\section*{Dose, depth and straggle of an indium halo implant from grazing-incidence fluorescence}

\subsection*{Question}

I have count rates of indium fluorescence from an unpatterned silicon monitor that received a halo implant, and I want three numbers from them: the dose $N$, the mean depth $R$ below the surface and the straggle $s$ along the surface normal. The readings are made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
reading $i$ & grazing angle $\theta_i$ (mrad) & count rate $Y_i$ (s$^{-1}$)\\ \hline
1 & 3.3 & 741\\
2 & 3.1 & 264\\
3 & 2.9 & 75.3\\
4 & 3.0 & 123
\end{tabular}
\end{center}

Each rate has an independent relative standard error of 1\,\%, rounding included. The wavelength is 0.124 nm, with the electric field parallel to the surface. The beam overfills the viewed area at every angle, and the detector looks along the surface normal. Its calibration is $K=2000\ \mathrm{nm^2\,s^{-1}}$: the count rate per indium atom per unit area, when the local field intensity equals that of the incident beam and nothing is absorbed on the way out.

For the substrate I use a model silicon with index $n=1-\delta+i\beta$ and assumed values $10^6\delta=5$ and $10^6\beta=0.08$. The fluorescence is attenuated in it at an assumed rate $\mu=1800\ \mathrm{cm^{-1}}$. Can readings 1 to 3 fix all three parameters, how do their errors carry through, and does reading 4 agree?

\subsection*{Answer}

Yes. After division by the surface field factor, each reading is a Laplace transform of the depth profile at a known $q$, and three distinct values of $q$ determine a Gaussian cut off at the surface.

\paragraph{The forward model.} Take a sharp, flat surface, a substrate without a back reflection, and an implant too dilute to change $n$. Depth $z$ increases into the silicon, and fields vary as $e^{-i\omega t}$. With $k=2\pi/\lambda$, matching the field and its normal derivative at $z=0$ gives
\begin{equation}
u=\sqrt{n^2-\cos^2\theta},\quad \operatorname{Im}u>0,\qquad
t=\frac{2\sin\theta}{\sin\theta+u}.
\end{equation}
The intensity relative to the incident beam is $|t|^2e^{-2kz\operatorname{Im}u}$. Escape along the normal contributes $e^{-\mu z}$, so the total decay rate is
\begin{equation}
q=2k\operatorname{Im}u+\mu .
\end{equation}

Let $N$ be the dose of the full Gaussian, including its tail at $z<0$. The silicon contains the part
\begin{equation}
c(z)=\frac{N}{s\sqrt{2\pi}}\,e^{-(z-R)^2/(2s^2)},\qquad z>0 .
\end{equation}
In the product $c(z)e^{-qz}$ the exponent is
\begin{equation}
-\frac{(z-R)^2}{2s^2}-qz=-\frac{(z-R+qs^2)^2}{2s^2}-qR+\frac{q^2s^2}{2}.
\end{equation}
Integration from $0$ to $\infty$ therefore gives
\begin{equation}
Y=K|t|^2L(q),\qquad
L(q)=\frac N2\,e^{-qR+q^2s^2/2}\,
\operatorname{erfc}\!\left(\frac{qs^2-R}{s\sqrt2}\right).
\end{equation}

\paragraph{Why three readings suffice.} Suppose two parameter sets gave the same $L$ at three distinct $q$. The difference of their profiles has the sign of $\ln(c_1/c_2)$, a polynomial in $z$ of degree at most two, so it changes sign at most twice. By Laguerre's rule of signs, the Laplace transform of a function that is not identically zero has no more real zeros than the function has sign changes. Three zeros are thus impossible unless $c_1=c_2$, and then $N$, $R$ and $s$ coincide.

\paragraph{Reducing the data.} Dividing by $K|t|^2$ gives

\begin{center}
\begin{tabular}{cccc}
$i$ & $|t_i|^2$ & $q_i$ ($\mu\mathrm{m}^{-1}$) & $L_i$ ($10^{13}\,\mathrm{cm^{-2}}$)\\ \hline
1 & 2.41 & 8.74 & 1.53\\
2 & 3.56 & 64.7 & 0.371\\
3 & 3.24 & 128 & 0.116\\
4 & 3.43 & 102 & 0.179
\end{tabular}
\end{center}

Write $g_i=\ln(L_i/\mathrm{nm^{-2}})$. If the surface cut is ignored, the factor $\tfrac12\operatorname{erfc}$ becomes 1 and $\ln L$ is quadratic in $q$. Its differences give starting values:
\begin{equation}
s_0^2=\frac{2}{q_3-q_2}\left[\frac{g_3-g_1}{q_3-q_1}-\frac{g_2-g_1}{q_2-q_1}\right],\quad
R_0=-\frac{g_2-g_1}{q_2-q_1}+\frac{s_0^2(q_1+q_2)}{2}.
\end{equation}
Here $R_0=29.7$ nm and $s_0=10.8$ nm.

To restore the cut, set
\begin{equation}
x=\frac Rs-qs,\qquad
\Phi(x)=\tfrac12\operatorname{erfc}\!\left(-\frac{x}{\sqrt2}\right),\qquad
h(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}\,\Phi(x)} .
\end{equation}
Then $\ln L=\ln N-qR+q^2s^2/2+\ln\Phi(x)$, and its derivatives are
\begin{equation}
\frac{\partial\ln L}{\partial\ln N}=1,\quad
\frac{\partial\ln L}{\partial R}=-q+\frac hs,\quad
\frac{\partial\ln L}{\partial s}=q^2s-h\left(\frac{R}{s^2}+q\right).
\end{equation}
Subtracting the equation for reading 1 from those for readings 2 and 3 removes $N$. Newton's method on the remaining pair, started at $(R_0,s_0)$, gives $R$ and $s$; reading 1 then gives $N$:
\begin{equation}
R=30.0\ \mathrm{nm},\qquad s=12.0\ \mathrm{nm},\qquad
\frac{N}{10^{13}\,\mathrm{cm^{-2}}}=2.00.
\end{equation}
The dose actually inside the silicon is $N\Phi(R/s)$, or 99.4\,\% of $N$.

\paragraph{How the errors carry through.} Let row $i$ of the matrix $J$ hold the three derivatives at $q_i$, and let $\varepsilon_i$ be the small relative error of $Y_i$. To first order,
\begin{equation}
J\begin{pmatrix}\delta\ln N\\ \delta R\\ \delta s\end{pmatrix}
=\begin{pmatrix}\varepsilon_1\\ \varepsilon_2\\ \varepsilon_3\end{pmatrix},
\qquad V=\sigma^2J^{-1}(J^{-1})^{T},
\end{equation}
where $\sigma$ is the relative standard error of a reading and $V$ is the covariance matrix of $(\ln N,R,s)$. The inverse exists by the same sign argument: a parameter change alters $c$ by $c$ times a polynomial of degree at most two, which vanishes identically only for zero change.

The standard errors are 1.4\,\% for $N$, 0.56 nm for $R$ and 0.53 nm for $s$. Ignoring the surface cut would shift $s$ by -1.2 nm, which exceeds its standard error.

The errors of $R$ and $s$ have a correlation coefficient of 0.97. Their difference has variance $V_{RR}+V_{ss}-2V_{Rs}$, hence a standard error of 0.15 nm for $R-s$. The data fix this difference more tightly than either length.

A calibration error behaves differently. If the $K$ used is too large by a small fraction $\kappa$, every $g_i$ falls by $\kappa$. The first column of $J$ consists of ones, so $\ln N$ falls by $\kappa$ while $R$ and $s$ stay put. These error bars take the angles, wavelength, $\delta$, $\beta$ and $\mu$ as exact.

\paragraph{Does reading 4 agree?} Define $\rho=\ln(Y_4/Y_4^{\mathrm{model}})$, with the model evaluated at the inferred parameters. If $j_4$ is the row of derivatives at $q_4$, then
\begin{equation}
\delta\rho=\varepsilon_4-w\begin{pmatrix}\varepsilon_1\\ \varepsilon_2\\ \varepsilon_3\end{pmatrix},
\qquad w=j_4J^{-1},\qquad
\sigma_\rho=\sigma\sqrt{1+w_1^2+w_2^2+w_3^2}.
\end{equation}
The sum $w_1^2+w_2^2+w_3^2$ under the root carries the uncertainty of the fitted parameters. The data give $100\rho=0.29$ against $100\sigma_\rho=1.27$. Reading 4, which took no part in the inference, agrees with the model within one standard error.

The two curves separate as $q$ grows, because the surface cut lowers $L(q)$ below the full-Gaussian form $N e^{-qR+q^2s^2/2}$. Both are drawn with the inferred values $N=2.00 \times 10^{13}\ \mathrm{cm^{-2}}$, $R=30.0$ nm and $s=12.0$ nm, and the points are the reduced readings $L_i$. Readings 1 to 3 fix the curve with the cut, and reading 4 falls on it as well.

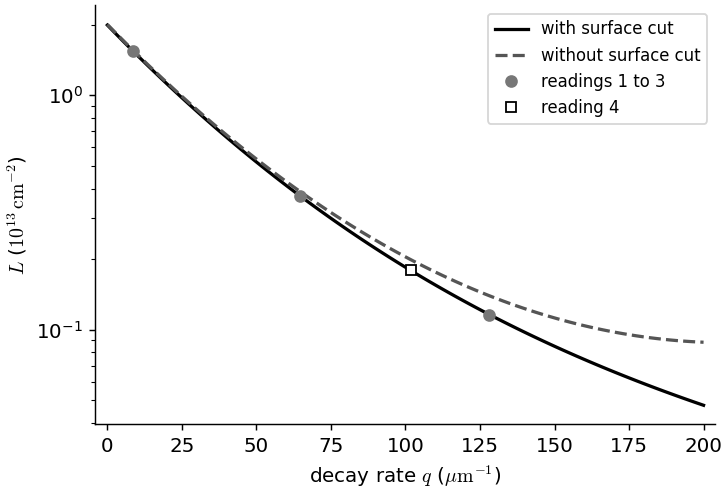

